\section*{TPSC sum rules on the honeycomb lattice and the response of the magnetic correlation length}

\subsection*{Model and conventions}

The Hubbard model on the honeycomb lattice has nearest-neighbour hopping $t>0$, on-site repulsion $U>0$, bond length $a$ and $N\to\infty$ unit cells of area $A=3\sqrt3\,a^2/2$. We set $\hbar=k_B=1$. The density per site is $n$ and the double occupancy is $D=\langle n_\uparrow n_\downarrow\rangle$. The bands are $\pm\varepsilon$ with $\varepsilon=t|1+e^{i\theta_1}+e^{i\theta_2}|$, where $\theta_1,\theta_2$ are the Bloch phases along the primitive vectors. At half filling the Fermi level lies at two Dirac points, around which $\varepsilon=v|\mathbf k|$ with $v=3ta/2$. The two cones contribute $\rho\int g(\varepsilon)\,\varepsilon\,d\varepsilon$ to a zone average $\langle g\rangle_k$, where
\begin{equation}
\rho=\frac{A}{\pi v^2}=\frac{2}{\sqrt3\,\pi t^2}.
\end{equation}

The susceptibilities $\chi_{sp}$ and $\chi_{ch}$ are the Matsubara correlation functions of $n_\uparrow-n_\downarrow$ and $n_\uparrow+n_\downarrow-n$. They are $2\times2$ matrices in the sublattice index and depend on the wave vector $\mathbf q$ and the bosonic frequency $\nu$. Their common value at $U=0$ is $\chi_0$. The local sum of such a matrix is
\begin{equation}
\mathcal S[X]=\frac TN\sum_{\mathbf q,\nu}\frac{\mathrm{tr}\,X(\mathbf q,i\nu)}{2}.
\end{equation}
The two-particle self-consistent (TPSC) approximation is defined by
\begin{equation}\label{tpsc}
\chi_{sp}=\frac{\chi_0}{1-U_{sp}\chi_0/2},\qquad
\chi_{ch}=\frac{\chi_0}{1+U_{ch}\chi_0/2},\qquad
U_{sp}=\frac{UD}{(n/2)^2},
\end{equation}
with the vertices fixed by the local sum rules
\begin{equation}\label{rules}
\mathcal S[\chi_{sp}]=n-2D,\qquad \mathcal S[\chi_{ch}]=n+2D-n^2 .
\end{equation}
All results below concern these equations in the paramagnetic state at $n=1$. With $S(U_{sp},T)=\mathcal S[\chi_{sp}]$ the spin rule then reads
\begin{equation}\label{spin}
S(U_{sp},T)=1-\frac{U_{sp}}{2U}.
\end{equation}
The staggered susceptibility $\chi_{st}$ and the correlation length $\xi$ are defined by the form $\chi_{st}/(1+q^2\xi^2)$ of the largest static eigenvalue of $\chi_{sp}$ at small $q$.

\subsection*{Statements}

The largest eigenvalue of $\chi_0$, and the vertex at which it produces a pole at $T=0$, are
\begin{equation}\label{chim}
\chi_m(T)=\Big\langle\frac{\tanh(\varepsilon/2T)}{\varepsilon}\Big\rangle_k,\qquad
U_0=\frac{2}{\chi_m(0)}=2.231\,t .
\end{equation}
Two further lattice constants are $S_c=S(U_0,0)$ and the slope $S_1=\partial S/\partial U_{sp}$ at the same point, taken from below. We take $S_c<1$ as a premise and define
\begin{equation}\label{defs}
U_c=\frac{U_0}{2(1-S_c)},\qquad m=\frac{U_0}{2}\Big(\frac1{U_c}-\frac1U\Big),
\end{equation}
\begin{equation}
b=\rho U_0^2\ln2,\qquad \kappa=b\Big(S_1+\frac1{2U}\Big),\qquad T_X=\frac m\kappa .
\end{equation}

\textbf{1. No transition at finite temperature.} For every $U>0$ and $T>0$, Eqs.~\eqref{tpsc} and \eqref{rules} have one solution with $0<U_{sp}<2/\chi_m(T)$ and $U_{ch}>0$. Hence $\xi$ is finite.

\textbf{2. The random-phase approximation (RPA) violates the total rule.} Equation~\eqref{rules} gives $\mathcal S[\chi_{sp}+\chi_{ch}]=2n-n^2$. With $U_{sp}=U_{ch}=U<2/\chi_m$ the sum is larger than this value, and it diverges as $U\chi_m\to2$ at $T>0$.

\textbf{3. Exponential regime.} Let $|m|\ll1$ and $T\ll t$. For $U>U_c$ and $T<T_X$ define
\begin{equation}\label{L}
L=\frac{C}{T}=\frac{U_0^2}{8T^2}\,(m-\kappa T).
\end{equation}
If $L\gg\ln(t/T)$, then
\begin{equation}\label{xi}
\ln\frac{\xi T}{v}=L\,[1+O(T/t)]+O\big(\ln(t/T)\big),
\end{equation}
and, to first order in $T$,
\begin{equation}\label{pin}
U_{sp}=U_0+bT,\qquad D=\frac{U_0+bT}{4U}.
\end{equation}
Thus $\xi\sim\exp(C/T)$ with a coefficient $C$ that itself grows as $1/T$ on cooling.

\textbf{4. Non-exponential regime.} Let $|m|\ll1$ and $T\ll t$, and let $T-T_X$ be positive and not small compared with $T$. This range includes $U\le U_c$. To leading order,
\begin{equation}\label{cw}
\chi_{st}=\frac{2}{b\,(T-T_X)},\qquad
\xi=\frac{v}{4\sqrt{T\,(T-T_X)\ln2}} .
\end{equation}

\subsection*{Question}

The reference state has $U=4\,t$ and $T=0.025\,t$. The two zone sums are given the assumed values $S_c=0.7$ and $S_1=0.2/t$. Numbers that depend on them belong to this model and are evaluated from the leading terms, without the remainders of Eq.~\eqref{xi}. The reference values are $U_c=3.72\,t$, $m=0.0211$, $T_X=0.0512\,t$, $D=0.1414$ and $L=10.8$.

What are the sign and the size of the change in the magnetic correlations when one of the following changes is made?
\begin{itemize}
\item[(a)] $U$ is raised by 1\%.
\item[(b)] $T$ is lowered by 10\%.
\item[(c)] $t$ is raised by 1\% at fixed $U$ and $T$.
\item[(d)] $U$ is lowered by 10\%.
\item[(e)] The layer is made part of a weakly coupled stack.
\item[(f)] Both vertices are replaced by the bare $U$.
\end{itemize}

\subsection*{Prediction by reasoning}

The spin rule distributes the squared local moment $1-2D$ over all modes. In the exponential regime the modes other than the static long-wavelength ones hold $S_c+S_1bT$. The surplus is
\begin{equation}\label{M}
M=1-2D-S_c-S_1bT=m-\kappa T,
\end{equation}
and $L=U_0^2M/8T^2$. In the reference state $M=0.0108$ is less than a tenth of $2D$, so a small relative change of $D$ produces a much larger relative change of $L$.

\textbf{(a)} By Eq.~\eqref{pin} the vertex $U_{sp}$ does not follow $U$, so $D$ falls by about 1\%. The surplus gains 0.0028, and $L$ should rise by about 26\%. The charge sum, which equals $2D$, falls, so $U_{ch}$ rises.

\textbf{(b)} Cooling raises both the factor $1/T^2$ and the surplus $\kappa(T_X-T)$. To first order the former adds 20\% to $L$ and the latter 9.5\%.

\textbf{(c)} The exponent is a function of $U/t$ and $T/t$. Raising $t$ therefore acts like lowering $U$ and $T$ by the same fraction. Per unit relative change, the effect of $U$ in (a) is larger than that of $T$ in (b). Hence $L$ should fall, by about 23\%.

\textbf{(d)} A reduction by 7.0\% already brings $U$ to $U_c$. Beyond that point $m$ is negative and the exponential factor is lost. By Eq.~\eqref{cw}, $\xi$ must drop below its value at $U_c$, which is 18$\,a$ at the reference temperature.

\textbf{(e)} Dispersion in a third direction makes the static sum converge at the pole. The static modes can then hold a bounded surplus, so an instability should appear at a temperature $T_N$ below $T_X$. Since the bound is a logarithm of the interlayer coupling, $T_N$ should depend weakly on that coupling.

\textbf{(f)} The bare $U$ exceeds $U_0$ by the factor 1.79, and no sum rule holds the vertex below the pole. An instability should appear at a temperature set by $U$ and $t$, far above the reference temperature.

\subsection*{Proofs}

\paragraph{Sum rules and largest eigenvalue.}
The sum $\mathcal S$ is the equal-time correlation on one site. The Pauli principle, $n_\sigma^2=n_\sigma$, gives $(n_\uparrow\mp n_\downarrow)^2=n_\uparrow+n_\downarrow\mp2n_\uparrow n_\downarrow$, whose averages are Eq.~\eqref{rules}. At $U=0$ one has $D=n^2/4$, so $\mathcal S[\chi_0]=n-n^2/2$, which is $1/2$ at half filling.

For real hopping the Lehmann representation makes $\chi_0(\mathbf q,i\nu)$ Hermitian with non-negative eigenvalues. Particle--hole symmetry gives $\chi_{0,ij}(\tau)=2\eta_i\eta_jG_{ij}(\tau)^2$, where $G$ is the real free Green function and $\eta_i=\pm1$ on the two sublattices. All terms of the Fourier sum add in phase for the staggered vector at $\mathbf q=0$, $\nu=0$, which therefore has the largest eigenvalue. A staggered field $h$ changes $\varepsilon$ into $\sqrt{\varepsilon^2+h^2}$ and induces, to first order, the moment $h\langle\tanh(\varepsilon/2T)/\varepsilon\rangle_k$ per site. This is Eq.~\eqref{chim}.

The phases $\theta_1,\theta_2$ are independent and uniform, so the addition theorem of the Bessel function gives $\langle J_0(s\varepsilon/t)\rangle_k=J_0(s)^3$. Integration over $s$ yields
\begin{equation}
\chi_m(0)=\frac1t\int_0^\infty J_0(s)^3\,ds=\frac{3\sqrt[3]{2}\;\Gamma(1/3)^6}{(2\pi)^4\,t}.
\end{equation}
For $T\ll t$ the thermal change comes from the cones:
\begin{equation}\label{shift}
\chi_m(T)-\chi_m(0)=-\rho\int_0^\infty\Big(1-\tanh\frac{\varepsilon}{2T}\Big)d\varepsilon=-2\rho T\ln2 .
\end{equation}

\paragraph{Statement 1.}
Each eigenvalue $x>0$ of $\chi_0$ contributes $x/(1-U_{sp}x/2)$, which increases with $U_{sp}$. Hence $S$ increases from $1/2$. At $T>0$ the matrix $\chi_0$ is smooth in $\mathbf q$, so its largest static eigenvalue falls from $\chi_m$ by at most a constant times $q^2$. At $U_{sp}=2/\chi_m$ the $\nu=0$ term then contains $T\int d^2q/q^2$ and diverges. The right side of Eq.~\eqref{spin} decreases from $1$, so the two sides cross once, before the pole is reached. At the crossing $S>1/2$, whence $0<2D<1/2$. The charge sum decreases from $1/2$ to $0$ as $U_{ch}$ goes from $0$ to $\infty$, and it equals $2D$ once.

\paragraph{Statement 2.}
With $u=U/2$ and $0<ux<1$,
\begin{equation}
\frac{x}{1-ux}+\frac{x}{1+ux}-2x=\frac{2u^2x^3}{1-u^2x^2}>0 .
\end{equation}
The terms $2x$ sum to $2\mathcal S[\chi_0]=2n-n^2$, so the right side sums to a positive excess. At $u\chi_m=1$ the excess contains the divergent integral of the preceding proof.

\paragraph{The staggered mode at long wavelength.}
Introduce the three-vectors $K=(\omega,v\mathbf k)$, with $\omega$ a fermionic frequency, and $Q=(\nu,v\mathbf q)$, and write $p=vq$. On a cone $G=-(i\omega+v\mathbf k\cdot\boldsymbol\sigma)/K^2$, and the staggered vertex is $\sigma_z$. The element between the staggered and uniform vectors has an integrand proportional to $\mathbf k\times\mathbf q$ and vanishes by reflection about $\mathbf q$. The trace, summed over spins and cones, gives the staggered eigenvalue
\begin{equation}\label{bubble}
x(Q)=4\pi\rho\,T\sum_\omega\int\frac{d^2(vk)}{(2\pi)^2}\,\frac{K\cdot(K+Q)}{K^2(K+Q)^2}.
\end{equation}
The identity $K\cdot(K+Q)=[K^2+(K+Q)^2-Q^2]/2$ turns this into $x=\chi_m(T)-\rho F$, up to lattice terms of order $Q^2/t^3$, with
\begin{equation}
F=2\pi Q^2\,T\sum_\omega\int\frac{d^2(vk)}{(2\pi)^2}\,\frac1{K^2(K+Q)^2}.
\end{equation}
At $\nu=0$ combine the denominators with the Feynman parameter $\sin^2(\phi/2)$ and put $\Delta=\frac{1}{2}p\sin\phi$. The momentum integral gives $1/[4\pi(\omega^2+\Delta^2)]$, and $T\sum_\omega(\omega^2+\Delta^2)^{-1}=\tanh(\Delta/2T)/2\Delta$. Therefore
\begin{equation}\label{F}
F(p)=\frac p2\int_0^{\pi/2}\tanh\Big(\frac{p\sin\phi}{4T}\Big)d\phi .
\end{equation}
For $p\ll T$ this is $p^2/8T$. At $T=0$ it is $\pi p/4$, and the rotational invariance of the integral over $K$ extends this to $F=\pi|Q|/4$.

Define the distance $r>0$ from the pole by $\rho r=2/U_{sp}-\chi_m(T)$. For $r,T,|Q|\ll t$ the staggered eigenvalue of $\chi_{sp}$ is $4/[\rho U_0^2(r+F)]$, so that
\begin{equation}\label{r}
\chi_{st}=\frac{4}{\rho U_0^2\,r},\qquad \xi^2=\frac{v^2}{8Tr}.
\end{equation}
By Eq.~\eqref{shift}, to first order in $T$ and $r$,
\begin{equation}\label{delta}
U_{sp}-U_0=b\Big(T-\frac{r}{2\ln2}\Big).
\end{equation}

\paragraph{Expansion of the spin sum.}
The measure of one frequency in $\mathcal S$ is $\frac{1}{2}TA\,d^2q/(2\pi)^2=\frac{1}{4}\rho T\,p\,dp$. The static modes with $p<\sqrt8\,T$ contribute
\begin{equation}\label{log}
\frac{T}{U_0^2}\int_0^{\sqrt8\,T}\frac{p\,dp}{r+p^2/8T}=\frac{4T^2}{U_0^2}\ln\Big(1+\frac Tr\Big).
\end{equation}
For $r\ll T$ this is $(8T^2/U_0^2)\ln(\xi T/v)$ plus a term of order $T^2/t^2$. One factor of $T$ is the Matsubara weight, and the other is the inverse of the stiffness $1/8T$ in $F$. The lattice terms and the thermal shift of the numerator alter the coefficient by a relative amount $O(T/t)$.

For the other modes put $E=\max(T,r)$ and measure energies in units of $t$. Those with $|Q|\lesssim E$ fill a volume of order $E^3$ with denominators of order $E$, and contribute $O(E^2)$. For $|Q|\gg E$ the thermally excited states enter Eq.~\eqref{bubble} at $K^2=0$, with a weight of order $T$, through
\begin{equation}
\frac{Q\cdot K}{Q^2+2Q\cdot K}-\frac{Q\cdot K}{Q^2-2Q\cdot K}=O(T^2/Q^2).
\end{equation}
They change $x$ by $O(T^3/Q^2)$ and the sum by $O(T^2)$. The discreteness of the frequencies changes the three-dimensional sum of $1/|Q|$ by $O(T^2)$. Modes far from the pole change by the same order, since the number of excited states is $O(T^2)$.

It remains to expand the zero-temperature sum in $U_{sp}-U_0$. The orders zero, one and two contain $\int Q^2dQ/Q^j$ with $j=1$, $2$ and $3$. The first two converge at small $Q$ and give $S_c$ and $S_1$, and the third is a logarithm cut off at $E$. Thus
\begin{equation}
S=S_c+S_1(U_{sp}-U_0)+\frac{4T^2}{U_0^2}\ln\Big(1+\frac Tr\Big)+O\Big(E^2\ln\frac1E\Big).
\end{equation}

\paragraph{Statements 3 and 4.}
Insert this expansion and Eq.~\eqref{delta} into Eq.~\eqref{spin}, and use $m=1-S_c-U_0/2U$. Up to the remainders,
\begin{equation}\label{master}
\frac{4T^2}{U_0^2}\ln\Big(1+\frac Tr\Big)-\frac{\kappa\,r}{2\ln2}=m-\kappa T .
\end{equation}
The left side decreases monotonically with $r$. If $L\gg\ln(t/T)$, the logarithm has to supply the positive right side, so $r=Te^{-2L}$ and the term linear in $r$ falls within the remainder. Equations~\eqref{r} and \eqref{delta} then give Eqs.~\eqref{xi} and \eqref{pin}. Under the premises of statement 4 the right side is negative and of first order, while the logarithmic term is of second order. Then $r=2(T-T_X)\ln2$, and Eq.~\eqref{r} gives Eq.~\eqref{cw}.

Equation~\eqref{master} joins the two regimes, and the figure shows $\xi(T)$ from its numerical solution and Eq.~\eqref{r}, without the remainders and with the assumed $S_c=0.7$ and $S_1=0.2/t$. At the reference interaction $U=4\,t$ the length grows slowly on cooling to $T_X=0.0512\,t$ and then by many orders of magnitude, and the small increase to $U=4.04\,t$ in change (a) has an effect that widens as $T$ falls. At $U=3.6\,t$, below $U_c$ as in change (d), the exponential growth is absent.

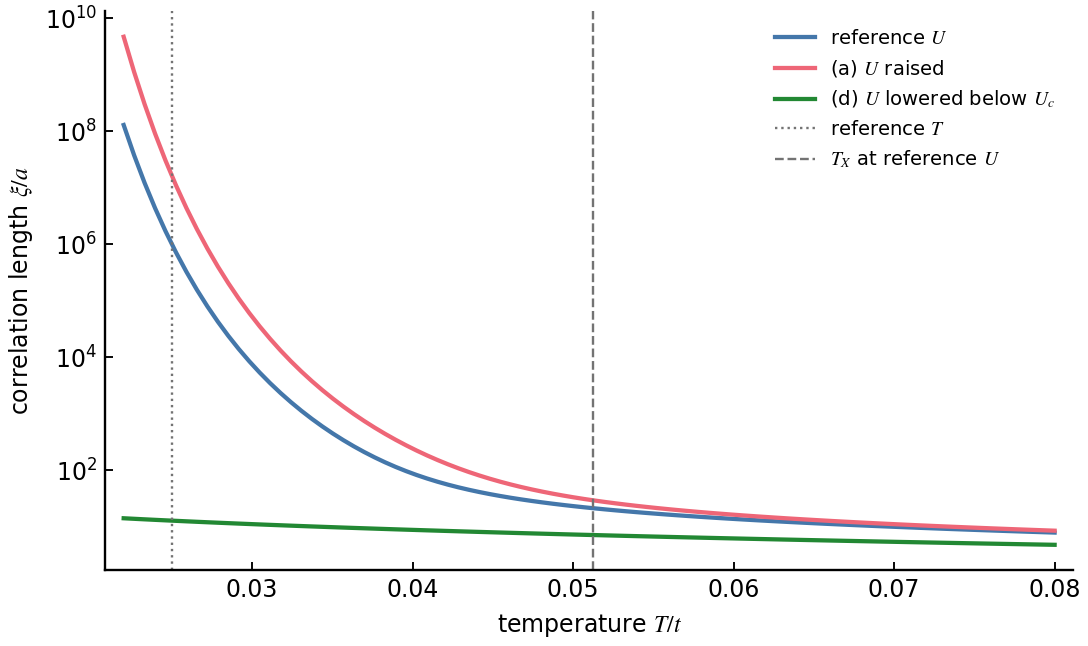

\subsection*{Calculation of the responses}

\paragraph{Changes (a) to (c).}
Differentiation of Eq.~\eqref{L} gives
\begin{equation}
\frac{\partial L}{\partial\ln U}=\frac{U_0^2D}{4T^2},\qquad
\frac{\partial L}{\partial\ln T}=-\frac{U_0^2(2m-\kappa T)}{8T^2},
\end{equation}
and the dependence on $U/t$ and $T/t$ implies
\begin{equation}
\frac{\partial L}{\partial\ln t}=-\frac{\partial L}{\partial\ln U}-\frac{\partial L}{\partial\ln T}.
\end{equation}
In the reference state the three derivatives are $282$, $-31.8$ and $-250$. The table compares the first-order predictions with Eq.~\eqref{L} evaluated at the changed parameters. Its last column is the new double occupancy from Eq.~\eqref{pin}.

\begin{center}
\begin{tabular}{lcccc}
Change & $\Delta L$, first order & $\Delta L$, Eq.~\eqref{L} & $e^{\Delta L}$ & $D$\\ \hline
(a) $U$ raised & $+2.82$ & $+2.79$ & 16 & 0.1400\\
(b) $T$ lowered & $+3.18$ & $+3.79$ & 44 & 0.1412\\
(c) $t$ raised & $-2.50$ & $-2.55$ & 0.078 & 0.1428
\end{tabular}
\end{center}

The three signs are as predicted. In each case the factor $e^L$ changes more than tenfold while the largest change of $D$ is 0.99\%. In (b), holding $C$ at its reference value would give $\Delta L=1.20$, so more than half of the response comes from the growth of $C$.

\paragraph{Change (d).}
At $U=3.6\,t$ one finds $m=-0.00987$ and $T_X=-0.0230\,t$. Equation~\eqref{cw} gives $\xi=13\,a$, below the predicted bound, and $\chi_{st}=32.9/t$. On cooling to $T=0$ the staggered susceptibility tends to the finite value $2/(b|T_X|)=68.7/t$, so the ground state has no magnetic instability.

\paragraph{Change (e).}
Model the stack by replacing $r$ with $r+w(1-\cos q_z)$ in Eq.~\eqref{log} and averaging over the interlayer phase $q_z$. The coupling has the assumed value $w=0.000001\,t$, and the other terms of Eq.~\eqref{master} are kept. The average of $\ln(1-\cos q_z)$ is $-\ln2$, so for $w\ll T$ the logarithm tends to the finite value $\ln(2T/w)$ as $r\to0$. The pole is reached when
\begin{equation}
2L(T_N)=\ln\frac{2T_N}{w}.
\end{equation}
The solution is $T_N=0.0308\,t$, which lies between the reference temperature and $T_X$. The stack at the reference temperature is therefore beyond its magnetic instability. A tenfold larger $w$ raises $T_N$ by 6.4\%.

\paragraph{Change (f).}
The RPA pole appears at the temperature $T_{\rm RPA}$ where $U\chi_m=2$. In $\chi_m=2T\sum_\omega\langle(\omega^2+\varepsilon^2)^{-1}\rangle_k$ each term is convex in $\varepsilon^2$, and $\langle\varepsilon^2\rangle_k=3t^2$. Jensen's inequality and $\tanh y\le y$ give
\begin{equation}
\frac{\tanh(\sqrt3\,t/2T)}{\sqrt3\,t}\le\chi_m(T)\le\frac1{2T}.
\end{equation}
Since $\chi_m$ decreases with $T$, it follows for $U>2\sqrt3\,t$ that
\begin{equation}
\frac{\sqrt3\,t}{2\tanh^{-1}(2\sqrt3\,t/U)}\le T_{\rm RPA}\le\frac U4 .
\end{equation}
At the reference interaction $T_{\rm RPA}$ lies between $0.658\,t$ and $1\,t$, more than ten times $T_X$. By statement 2 the total local sum of the RPA diverges as this temperature is approached from above, whereas the Pauli principle fixes it at $2n-n^2=1$.